SECOND-ORDER SPINOR SELF-ENERGY AND POLE STRENGTHS

The result, to which the comments below are attached:

Σ_pp(ω) = ½ Σ_{a,i,j} |⟨pa||ij⟩|² / (ω + ε_a − ε_i − ε_j) + ½ Σ_{i,a,b} |⟨pi||ab⟩|² / (ω + ε_i − ε_a − ε_b)

IP_p = −ω_p, where ω_p = ε_p + Σ_pp(ω_p)

P_p = 1 / (1 − dΣ_pp/dω), taken at ω = ω_p

Weight of a filled subshell j: (2j + 1) P_j

[1] On "spinors": what is assumed.

The one-electron functions are four-component spinors from a Dirac–Hartree–Fock calculation on a closed-shell atom. The basis is finite and contains positive-energy spinors alone (the no-pair premise). Indices i, j, k denote occupied spinors, a, b virtual ones, and p, q, r, s, t any of them. Every virtual energy lies above every occupied one. The letter ω denotes an energy. The Hamiltonian is

H = Σ h_pq a_p†a_q + ¼ Σ ⟨pq||rs⟩ a_p†a_q†a_s a_r, with ⟨pq||rs⟩ = ⟨pq|g|rs⟩ − ⟨pq|g|sr⟩.

The interaction g is instantaneous, Hermitian, symmetric in the two electrons, and invariant under rotation and inversion. Put u_pq = Σ_k ⟨pk||qk⟩. The Hartree–Fock condition is h_pq + u_pq = ε_p δ_pq. Hence H = H₀ + V with

H₀ = Σ ε_p a_p†a_p,
V = ¼ Σ ⟨pq||rs⟩ a_p†a_q†a_s a_r − Σ u_pq a_p†a_q.

"Second order" means second order in this V. The Hartree–Fock determinant is |0⟩, and the ground state of H with N electrons is Ψ, with energy E₀.

[2] On "the propagator": a definition without infinitesimals.

Let A remove one electron and B add one. For non-real ω define

⟨⟨A;B⟩⟩ = ⟨Ψ|A (ω + E₀ − H)⁻¹ B|Ψ⟩ + ⟨Ψ|B (ω − E₀ + H)⁻¹ A|Ψ⟩.

Both inverses exist because H is Hermitian. The propagator is G_pq(ω) = ⟨⟨a_p; a_q†⟩⟩. Inserting eigenstates of H with N − 1 electrons into the second term gives poles at ω = E₀ − E_n(N−1). This is minus an ionisation energy, which fixes the sign in IP_p = −ω_p.

[3] On "from the equation of motion": use it twice, once on each side.

In the first term write ω = (ω + E₀ − H) + (H − E₀). The first bracket cancels the inverse and leaves ⟨AB⟩. For the second, ⟨Ψ|A(H − E₀) = ⟨Ψ|[A,H], since ⟨Ψ|H = E₀⟨Ψ|. The other term of the definition is treated in the same way, with ω = (ω − E₀ + H) − (H − E₀). Together,

ω⟨⟨A;B⟩⟩ = ⟨AB + BA⟩ + ⟨⟨[A,H];B⟩⟩.

Letting H − E₀ act on B instead of A gives

ω⟨⟨A;B⟩⟩ = ⟨AB + BA⟩ + ⟨⟨A;[H,B]⟩⟩.

Now [a_p,H] = ε_p a_p + W_p with W_p = [a_p,V], and the adjoint relation is [H,a_q†] = ε_q a_q† + W_q†. The first equation of motion, then the second, yields

(ω − ε_p) G_pq = δ_pq + ⟨⟨W_p;a_q†⟩⟩,
(ω − ε_q) ⟨⟨W_p;a_q†⟩⟩ = S_pq + D_pq,

with S_pq = ⟨W_p a_q† + a_q† W_p⟩ and D_pq = ⟨⟨W_p;W_q†⟩⟩. In matrix form, with g the diagonal matrix of elements 1/(ω − ε_p) and T = S + D,

G = g + gTg.

No order in V has been dropped so far.

[4] On "hence the self-energy": T is not yet Σ.

The self-energy is defined by G⁻¹ = g⁻¹ − Σ. From G = g(1 + Tg) follows

Σ = g⁻¹ − (1 + Tg)⁻¹g⁻¹ = (1 + Tg)⁻¹T = T − TgT + …

T and Σ therefore agree through second order if T has no first-order part. The next comment shows that it has none.

[5] On "the static part vanishes": why, and to which order.

Moving a_p through the operators of V gives

W_p = ½ Σ_{r,s,t} ⟨pr||st⟩ a_r†a_t a_s − Σ_s u_ps a_s.

The factor ¼ has become ½ because a_p can contract with either creation operator, and antisymmetry makes the two contributions equal. The anticommutator with a_q† leaves a one-body operator, so that

S_pq = Σ_{r,t} ⟨pr||qt⟩ ⟨a_r†a_t⟩ − u_pq.

For Ψ = |0⟩ the sum equals u_pq, and S_pq = 0. The first-order change of Ψ contains no single excitations: in ⟨0|a_i†a_a V|0⟩ the two-body part gives u_ai and the one-body part gives −u_ai. It consists of double excitations, which a one-body operator cannot connect to |0⟩. The change of ⟨a_r†a_t⟩ thus begins at second order, and with the factor ⟨pr||qt⟩ the change of S_pq begins at third.

D_pq contains two factors W, each of first order. So T has no first-order part, and Σ in second order is D with Ψ replaced by |0⟩ and H by H₀.

[6] On "½": how the two sums arise.

Apply W_p to |0⟩. The annihilated spinors s and t must be occupied. If r is occupied too, it refills one of the two holes, and these terms add up to Σ_i u_pi a_i|0⟩. The one-body part of W_p cancels them. What remains is

W_p|0⟩ = ½ Σ_{a,i,j} ⟨pa||ij⟩ a_a†a_j a_i|0⟩ = Σ_a Σ_{i<j} ⟨pa||ij⟩ a_a†a_j a_i|0⟩.

The states in the last form are orthonormal, and H₀ gives them the energy ε_a − ε_i − ε_j relative to |0⟩. The second term of D_pp is therefore

Σ_a Σ_{i<j} |⟨pa||ij⟩|² / (ω + ε_a − ε_i − ε_j),

and lifting the restriction i < j brings in the ½.

In the same way W_p†|0⟩ = Σ_i Σ_{a<b} ⟨pi||ab⟩* a_a†a_b†a_i|0⟩, with relative energy ε_a + ε_b − ε_i. The first term of D_pp becomes

Σ_i Σ_{a<b} |⟨pi||ab⟩|² / (ω + ε_i − ε_a − ε_b).

This completes Σ_pp(ω). For occupied p, the terms with i = p or j = p in the first sum belong to it: no step has excluded them. The result is a rational function of ω, and it is used from here on at real ω away from its poles.

[7] On "one value per subshell": where rotation enters.

Label a spinor by n, κ and m; κ fixes j and the parity. The determinant |0⟩ of filled subshells, H₀ and V are invariant under rotations, so the matrix Σ commutes with the rotation matrices of each j. These are irreducible. By Schur's lemma, Σ is diagonal in j and m and independent of m. Inversion separates the two κ of equal j.

The angular sum for a single multipole of rank k between j and j′ shows the same thing: the squared 3j symbols (j k j′; −m q m′), summed over q and m′, give 1/(2j + 1), in which m no longer appears.

Elements between different n of the same κ survive. The diagonal approximation, a further premise, drops them. With one such partner n′, elimination would add |Σ_nn′|²/(ω − ε_n′ − Σ_n′n′) to Σ_nn, a term of fourth order. The diagonal propagator is then

G_pp(ω) = 1 / (ω − ε_p − Σ_pp(ω)).

[8] On "negative slope": one root in each gap.

Let K number the distinct configurations of comment [6], with coupling c_K and pole E_K:

Σ_pp(ω) = Σ_K |c_K|²/(ω − E_K),
dΣ_pp/dω = −Σ_K |c_K|²/(ω − E_K)².

Here E_K is ε_i + ε_j − ε_a or ε_a + ε_b − ε_i. The slope is negative as soon as one c_K differs from zero. Hence f(ω) = ω − ε_p − Σ_pp(ω) has f′ > 1 between poles. Between neighbouring poles with nonzero coupling f rises from −∞ to +∞, so each such gap holds exactly one root. If ε_p lies in the gap, the root there tends to ε_p when all couplings are scaled to zero. That root is the main line of p.

The condition f(ω_p) = 0 also settles where Σ_pp is to be evaluated in IP_p = −ε_p − Σ_pp: at ω_p, not at ε_p.

[9] On "pole strength": the residue is a squared amplitude.

Near the root, f(ω) ≈ f′(ω_p)(ω − ω_p), and the residue of G_pp is

P_p = 1/f′(ω_p) = 1 / (1 − dΣ_pp/dω).

Since f′ > 1, it follows that 0 < P_p < 1.

The same number comes from a Hermitian matrix M with diagonal elements ε_p, E_1, E_2, …, couplings c_K between the first state and the others, and zeros elsewhere. For an eigenvector (x, y_1, y_2, …) with eigenvalue ω, the lower rows give y_K = c_K x/(ω − E_K). The first row then reads ω − ε_p = Σ_pp(ω), which is the Dyson equation. Normalisation gives

1 = |x|² (1 + Σ_K |c_K|²/(ω − E_K)²) = |x|² (1 − dΣ_pp/dω).

So P_p = |x|², the share of the bare spinor p in the eigenvector. Two sum rules over all roots follow from the completeness of the eigenvectors: the P add up to 1, and the sum of ωP equals M_pp = ε_p. What the main line lacks is carried by the other roots.

[10] On "(2j + 1) P_j": counting.

By comment [7] the 2j + 1 spinors of a subshell have the same Σ_pp, hence the same ω_j and the same P_j. The trace of G over m has the residue (2j + 1)P_j at ω_j. For a d shell the two weights are 6P_5/2 and 4P_3/2, with the ratio

(3/2) · P_5/2 / P_3/2.

It equals the statistical value 3/2 if and only if the two pole strengths agree. A signal that multiplies the weight of every spinor by one common factor has the same ratio.

[11] On "for example": numbers for a model with the labels of Hg 5d5/2 and 5d3/2.

All energies and couplings below are assumed. The results belong to the model and are not values for Hg.

Assumed spinor energies:
d5/2: −16 eV
d3/2: −18 eV
filled s shell: −9 eV
all virtual spinors: 1 eV

Configurations with equal E_K enter Σ_pp through the sum of their |c_K|². Each j is given three such groups, with assumed sums that are the same for both j:

R: holes in d_j and s, one virtual electron; E_R = ε_j + ε_s − ε_v; sum 20 eV²
C: two holes in s, one virtual electron; E_C = 2ε_s − ε_v; sum 1 eV²
B: one hole in d_j, two virtual electrons; E_B = 2ε_v − ε_j; sum 40 eV²

Group C has its pole at −19 eV for both j. The main line of each j is the root between E_C and E_B of

ω = ε_j + R/(ω − E_R) + C/(ω − E_C) + B/(ω − E_B),

where R, C and B in the numerators denote the sums. Solving it and inserting the root into the slope gives:

d5/2: IP = 15.11 eV, dΣ/dω = −0.271, P = 0.787, weight 6P = 4.72
d3/2: IP = 16.83 eV, dΣ/dω = −0.403, P = 0.713, weight 4P = 2.85

The spin-orbit splitting of the ionisation energies is 1.72 eV, smaller than the 2 eV between the spinor energies. The ratio of the weights is 1.66, above 3/2.

The difference between the pole strengths comes from group C. Its pole is common to both j and lies closer to the d3/2 line. It contributes 0.0662 to −dΣ/dω for d5/2 and 0.213 for d3/2. Groups R and B together contribute 0.205 and 0.190, which is the opposite order.

Solving the Dyson equation for the main line means finding where Σ_pp(ω) meets the straight line ω − ε_p; both are plotted for d5/2 and d3/2, with the assumed spinor energies and coupling sums of the model held fixed. The crossings lie at −15.11 eV for d5/2 and −16.83 eV for d3/2. Σ_pp falls more steeply at the d3/2 crossing, which is closer to the pole of group C at −19 eV, just beyond the left edge.

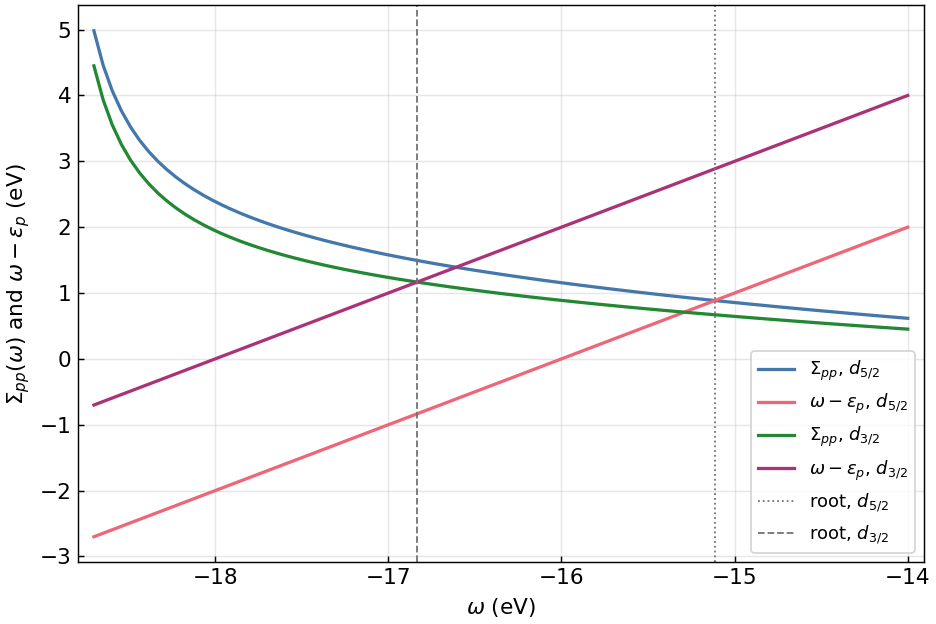

The point of evaluation matters in this model. With Σ taken at ε_p instead of ω_p, the d3/2 ionisation energy would come out as 16.05 eV, which is 0.781 eV below the value −ω_p given by the root of the Dyson equation.